# Kramers degeneracy of adiabatic surfaces: limits and scaling

With an odd number of electrons and no magnetic field, each adiabatic surface is at least doubly degenerate at every nuclear geometry. In the doublet model below, distortion and spin-orbit coupling set the distance between the two pairs, and a magnetic field can split each pair.

## 1. The theorem

Let $H(Q)$ describe $N$ electrons with the nuclei clamped at $Q$. It contains kinetic, electrostatic and spin-orbit terms. With $K$ denoting complex conjugation in the position and $\sigma_z$ representation, time reversal is

$$T=\prod_{n=1}^{N}(-i\sigma_y^{(n)})\,K .$$

Each factor $-i\sigma_y$ is real and squares to $-1$, so $T^2=(-1)^N$. The operator is antiunitary: $\langle T\phi|T\chi\rangle=\langle\chi|\phi\rangle$. It keeps positions and reverses momenta and spins. A spin-orbit term contains one momentum and one spin, so $T$ commutes with $H(Q)$ at every $Q$.

Take odd $N$ and a Hermitian electronic operator with $TOT^{-1}=\xi O$, where $\xi=+1$ (time-even) or $-1$ (time-odd). Antiunitarity and $T^2=-1$ give

$$\langle T\psi|O|T\psi\rangle=\xi\langle\psi|O|\psi\rangle,\qquad \langle\psi|O|T\psi\rangle=-\xi\langle\psi|O|T\psi\rangle .$$

Three consequences follow.

- With $O=1$, the states $\psi$ and $T\psi$ are orthogonal. If $\psi$ is an eigenstate of $H(Q)$, then $T\psi$ has the same energy, and the two form a **Kramers pair**.
- A time-even Hermitian operator is a multiple of the unit matrix within the pair. This covers the force $-\partial H/\partial Q$ and any electrostatic potential.
- A time-odd Hermitian operator is traceless within the pair, so to first order it splits the pair symmetrically.

No spatial symmetry and no small parameter entered the proof.

## 2. A three-site defect

The model is a semiconductor defect with one electron in three dangling-bond orbitals at the corners of a triangle. All its parameters are assumed. The orbitals are orthonormal and are taken to be independent of geometry. The side opposite site $j$ has length

$$\ell_j=\ell_0-\rho\cos(\varphi-2\pi j/3),\qquad j=1,2,3 .$$

For $\rho>0$ the triangle is scalene unless $\varphi$ is a multiple of $\pi/3$. The coordinates $\rho\cos\varphi$ and $\rho\sin\varphi$ carry a mass $M$ and an elastic energy $k\rho^2/2$.

The hopping along side $j$ is $t_j=t+F(\ell_0-\ell_j)$. With $z$ normal to the triangle and $t,F,k,\lambda>0$, the electronic Hamiltonian is

$$H=\begin{pmatrix}0&t_3&t_2\\t_3&0&t_1\\t_2&t_1&0\end{pmatrix}+\frac{\lambda}{2}L\sigma_z,\qquad L=\frac{i}{\sqrt3}\begin{pmatrix}0&1&-1\\-1&0&1\\1&-1&0\end{pmatrix}.$$

Both $L$ and $\sigma_z$ are time-odd, so $H$ is time-even.

At $\rho=\lambda=0$ the orbital $a=(1,1,1)/\sqrt3$ lies at $2t$. The doublet $e_1=(1,1,-2)/\sqrt6$, $e_2=(1,-1,0)/\sqrt2$ lies at $-t$. Let $\tau_x,\tau_y,\tau_z$ be Pauli matrices in this doublet. Projection turns $L$ into $\tau_y$ and, with energies measured from $-t$, gives

$$H_e=F\rho\,(\tau_z\cos\varphi+\tau_x\sin\varphi)+\frac{\lambda}{2}\tau_y\sigma_z .$$

The three matrices $\tau_z$, $\tau_x$ and $\tau_y\sigma_z$ anticommute with one another and square to one. The four states therefore form two pairs, on the surfaces

$$U_\pm=\frac{k\rho^2}{2}\pm\frac{\Delta}{2},\qquad \Delta=\sqrt{\lambda^2+4F^2\rho^2}.$$

At $\lambda=0$ the pairs meet in a conical intersection at $\rho=0$. For $\lambda>0$ they stay at least $\lambda$ apart. Sections 4 to 7 use this doublet model, and section 8 restores the orbital $a$.

## 3. Dimensional analysis

A magnetic field $B$ enters through the energy $b=\mu_BB$. The eight quantities $\rho,F,k,M,\lambda,t,b,\hbar$ involve three dimensions, so they form five independent dimensionless groups. Define the scales

$$\rho_c=\frac{\lambda}{2F},\qquad \rho_0=\frac Fk,\qquad E_{JT}=\frac{F^2}{2k},\qquad \omega=\sqrt{\frac kM}.$$

The groups below are normalised so that each crossover lies at one.

| Group | Definition | Compares |
|---|---|---|
| $u$ | $\rho/\rho_c=2F\rho/\lambda$ | distortion with spin-orbit coupling |
| $\eta$ | $\rho_c/\rho_0=\lambda/4E_{JT}$ | spin-orbit coupling with Jahn-Teller energy |
| $\epsilon$ | $\hbar^2F^2/M\lambda^3=2E_{JT}(\hbar\omega)^2/\lambda^3$ | nuclear kinetic energy with the smallest gap |
| $\beta$ | $2b/\Delta$ | Zeeman energy with the gap |
| $\zeta$ | $\Delta/6t$ | the gap with the distance to orbital $a$ |

By section 1, the splitting within a pair vanishes at $\beta=0$ for all values of the other four.

## 4. Distortion: small and large $u$

Put $\tan\theta=u$ and $|\pm\rangle=(e_1\pm ie_2)/\sqrt2$, so that $L|\pm\rangle=\pm|\pm\rangle$. The lower pair consists of

$$\psi=\left[\cos\tfrac\theta2\,|-\rangle-e^{-i\varphi}\sin\tfrac\theta2\,|+\rangle\right]|\!\uparrow\rangle$$

and its spin-down partner $T\psi$. In $\psi$ the orbital moment is $\langle L\rangle=-\cos\theta$, and in $T\psi$ it has the opposite sign.

The derivative coupling within the pair is $\mathbf A_{mn}=i\langle\psi_m|\nabla\psi_n\rangle$, with $\psi_1=\psi$, $\psi_2=T\psi$ and $\nabla$ acting on the nuclear coordinates. It is traceless, because $\langle T\psi|\nabla T\psi\rangle=\langle\psi|\nabla\psi\rangle^*$ and normalisation makes this quantity imaginary. Here it is also diagonal, since the partners have opposite spins.

From $i\langle\psi|\partial_\varphi\psi\rangle=\sin^2(\theta/2)$, a circuit at fixed $\rho$ with increasing $\varphi$ gives $\psi$ and $T\psi$ the geometric phases $+\gamma$ and $-\gamma$, where

$$\gamma=\pi(1-\cos\theta).$$

Binomial expansion gives both regimes.

| Quantity | Closed form | $u\ll1$ | $u\gg1$ |
|---|---|---|---|
| $\Delta/\lambda$ | $(1+u^2)^{1/2}$ | $1+u^2/2$ | $u+1/(2u)$ |
| $-\langle L\rangle$ | $(1+u^2)^{-1/2}$ | $1-u^2/2$ | $1/u-1/(2u^3)$ |
| $\gamma/\pi$ | $1-(1+u^2)^{-1/2}$ | $u^2/2-3u^4/8$ | $1-1/u$ |

The leading forms of the gap, $\lambda$ and $2F\rho$, cross at $\rho=\rho_c$. Beyond this radius the orbital moment is quenched as $1/u$, and both phase factors approach $-1$. The limits do not commute: $\lambda\to0$ at fixed $\rho$ gives $\gamma=\pi$, whereas $\rho\to0$ at fixed $\lambda$ gives $\gamma=0$.

## 5. Spin-orbit strength: small and large $\eta$

With $r=\rho/\rho_0$ the lower surface is

$$U_-/E_{JT}=r^2-2\sqrt{r^2+\eta^2}.$$

Its stationary points are $r=0$ and, for $\eta<1$, the circle $r^2+\eta^2=1$. The circle is the minimum, with radius and depth

$$\rho_m=\rho_0\sqrt{1-\eta^2},\qquad U_-(0)-U_-(\rho_m)=E_{JT}(1-\eta)^2 .$$

On this circle $\cos\theta=\eta$, and the gap $\Delta=4E_{JT}$ is independent of $\lambda$.

- **For $\eta\ll1$**, the radius is $\rho_m\simeq\rho_0(1-\eta^2/2)$ and the depth is $E_{JT}-\lambda/2$ to first order.
- **As $\eta\to1$ from below**, the circle shrinks as $\rho_m\simeq\rho_0\sqrt{2(1-\eta)}$.
- **For $\eta>1$**, the minimum is the equilateral geometry. Its force constant is $k(1-1/\eta)$, which tends to $k$ at large $\eta$.

Spin-orbit coupling thus removes the static distortion at $\lambda=4E_{JT}$, with the surface doubly degenerate on both sides of this threshold.

## 6. Nuclear mass: small and large $\epsilon$

Let $P$ project onto a pair that is separated from all other levels. Projecting the nuclear kinetic energy onto that pair gives $(-i\hbar\nabla-\hbar\mathbf A)^2/2M+W$, where

$$W_{mn}=\frac{\hbar^2}{2M}\langle\nabla\psi_m|(1-P)|\nabla\psi_n\rangle=\frac{\hbar^2}{2M}\langle\psi_m|(\nabla P)^2|\psi_n\rangle .$$

The second form follows from differentiating $P\psi_n=\psi_n$. Since $(\nabla P)^2$ is Hermitian and time-even, this diagonal correction is a multiple of the unit matrix and shifts both partners equally.

In the model, $\psi$ couples to the upper state of the same spin. The radial and angular derivative couplings have magnitudes $\tfrac12\,d\theta/d\rho$ and $\sin\theta/2\rho$. Adding their squares gives

$$W=\frac{\hbar^2}{8M\rho_c^2}\,\frac{2+u^2}{(1+u^2)^2},\qquad \frac W\Delta=\epsilon\,\frac{2+u^2}{2(1+u^2)^{5/2}} .$$

The ratio decreases monotonically with $u$, with the limiting forms

$$\frac W\Delta\simeq\epsilon\,(1-2u^2)\quad(u\ll1),\qquad \frac W\Delta\simeq\frac{\epsilon}{2u^3}\left(1-\frac1{2u^2}\right)\quad(u\gg1).$$

**For $\epsilon<1$**, the correction is smaller than the gap at every geometry. The crossover $\epsilon=1$ corresponds to

$$\lambda_*=(\hbar^2F^2/M)^{1/3}.$$

**For $\epsilon>1$**, the correction exceeds the gap inside a radius $\rho_*$. At large $\epsilon$, setting $W=\Delta$ in the large-$u$ form and iterating once gives

$$\rho_*\simeq\left(\frac{\hbar^2}{16MF}\right)^{1/3}\left[1-\frac16\left(\frac2\epsilon\right)^{2/3}\right].$$

The leading term scales as $M^{-1/3}$ and does not contain $\lambda$.

On the circle of minima, $1+u^2=1/\eta^2$, so that

$$\frac W\Delta=\left(\frac{\hbar\omega}{8E_{JT}}\right)^2(1+\eta^2).$$

## 7. Magnetic field: small and large $\beta$

Apply a field along $x$, in the plane of the triangle, and let it act on the spin with a $g$ factor of 2. This adds the time-odd term $b\sigma_x$ to $H_e$.

The operator $(\tau_z\cos\varphi+\tau_x\sin\varphi)\sigma_x$ commutes with the sum and has eigenvalues $p=\pm1$. In each sector the field adds $pb$ to $F\rho$, so the electronic levels are $\pm\sqrt{(F\rho+pb)^2+\lambda^2/4}$. The two lowest are separated by

$$\delta=\sqrt{(F\rho+b)^2+\lambda^2/4}-\sqrt{(F\rho-b)^2+\lambda^2/4}.$$

Expansion in $b$ and in $1/b$ gives

$$\delta\simeq2b\sin\theta\left(1-\tfrac12\beta^2\cos^2\theta\right)\quad(\beta\ll1),$$

$$\delta\simeq2F\rho\left(1-\frac{\cos^2\theta}{2\beta^2}\right)\quad(\beta\gg1).$$

The leading forms cross at $\beta=1$, that is, at $B_c=\Delta/2\mu_B$. In weak fields the pair has the in-plane $g$ factor $2\sin\theta$, which rises as $2u$ near the equilateral geometry and tends to 2 at large $u$. In strong fields the separation saturates at the orbital splitting $2F\rho$.

## 8. The third orbital: small and large $\zeta$

Return to the three-site Hamiltonian at zero field, with its original energy zero and without the elastic energy. Its two spin blocks are complex conjugates and share the characteristic equation

$$E^3-(3t^2+S)E-2t^3+\frac t2(3F^2\rho^2+\lambda^2)-\frac12F^3\rho^3\cos3\varphi=0,$$

where $S=3F^2\rho^2/2+\lambda^2/4$. Each root therefore occurs twice, for any $t$.

**For $\zeta\ll1$**, treat the coupling to $a$ as a perturbation. Its matrix elements with $e_1$ and $e_2$ are $(F\rho/\sqrt2)(\cos\varphi,-\sin\varphi)$. The squared element with $\psi$ is $F^2\rho^2(1-\sin\theta\cos3\varphi)/4$, and the energy denominator is $3t$ to leading order. Both members of the lower pair shift by

$$\Delta E\simeq-\frac{F^2\rho^2}{12t}\,(1-\sin\theta\cos3\varphi).$$

This term gives the surface a threefold warping. The crossover $\zeta=1$ is where the unperturbed upper pair, at $-t+\Delta/2$, reaches the orbital $a$ at $2t$.

**For $\zeta\gg1$**, linearise the cubic in $t$. A simple root $E_0$ of the cubic at $t=0$ moves to

$$E\simeq E_0-\frac{t\,(3F^2\rho^2+\lambda^2)}{2(3E_0^2-S)} .$$

## 9. Numbers at a scalene geometry

The assumed parameters are $t$ = 1 eV, $F$ = 2 eV/Å, $k$ = 10 eV/Å², $\lambda$ = 20 meV, $M$ = 30 amu and $\ell_0$ = 4 Å. All results below belong to this model.

The scales are $E_{JT}$ = 200 meV, $\hbar\omega$ = 37.3 meV, $\rho_c$ = 0.00500 Å and $\rho_0$ = 0.200 Å. With $\eta$ = 0.0250, the lower surface of the doublet model has a distorted minimum of depth 190 meV.

The coupling $\lambda$ lies below $\lambda_*$ = 82.3 meV, and $\epsilon$ = 69.7. Solving $W=\Delta$ numerically gives $\rho_*$ = 0.0160 Å, against 0.0161 Å from the large-$\epsilon$ formula.

The condition $W=\Delta$ that fixes $\rho_*$ appears in the figure as the crossing of the gap and the diagonal correction, plotted against $\rho$ at zero field for the assumed $F$, $\lambda$ and $M$. Well inside $\rho_c$ both level off, the gap at $\lambda$ = 20 meV and the correction at $\epsilon\lambda$ = 1.39 eV. Well outside $\rho_c$ the gap grows as $2F\rho$ while $W$ falls as $1/\rho^2$, so beyond $\rho_*$ the correction quickly becomes small compared with the gap.

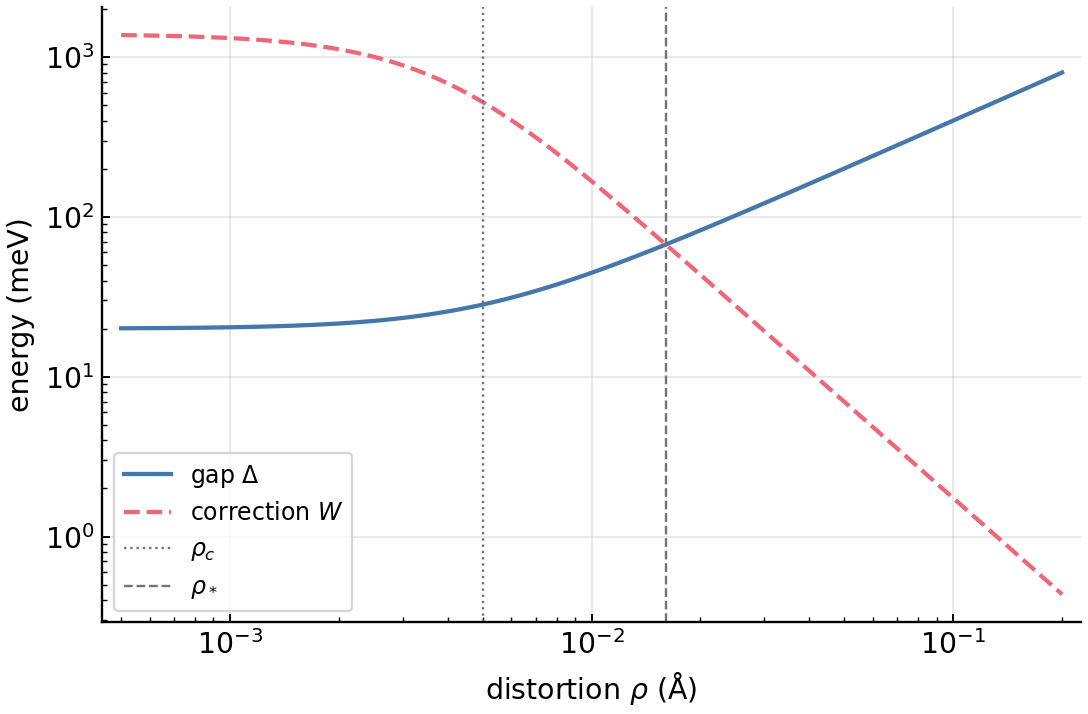

Choose $\varphi=\pi/9$ and $\rho$ = 0.2 Å. The sides are then 4.03, 4.15 and 3.81 Å. At zero field the three-site Hamiltonian has the levels −1.406, −0.6225 and 2.029 eV, each twice. Here $\zeta$ = 0.133. The orbital $a$ shifts the lower pair by −6.00 meV, against −6.67 meV from the leading term of section 8.

The table follows the doublet model along the same direction $\varphi$, ending at the chosen geometry. The last column is for $B$ = 1 T, and the others are for zero field.

| $\rho$ (Å) | $u$ | $\Delta$ (meV) | $\gamma/\pi$ | $W/\Delta$ | $\delta$ (meV) |
|---|---|---|---|---|---|
| 0.001 | 0.200 | 20.4 | 0.0194 | 64.4 | 0.0227 |
| 0.005 | 1 | 28.3 | 0.293 | 18.5 | 0.0819 |
| 0.05 | 10 | 201 | 0.900 | 0.0347 | 0.115 |
| 0.2 | 40 | 800 | 0.975 | 5.44 × 10⁻⁴ | 0.116 |

The chosen geometry lies outside both $\rho_c$ and $\rho_*$, and its orbital moment has magnitude 0.0250. The applied field corresponds to $\beta$ = 1.45 × 10⁻⁴, in the weak-field regime, and the in-plane $g$ factor is 1.9994. As the field goes to zero, $\delta$ vanishes linearly in every row, while the gap between the pairs tends to the listed $\Delta$.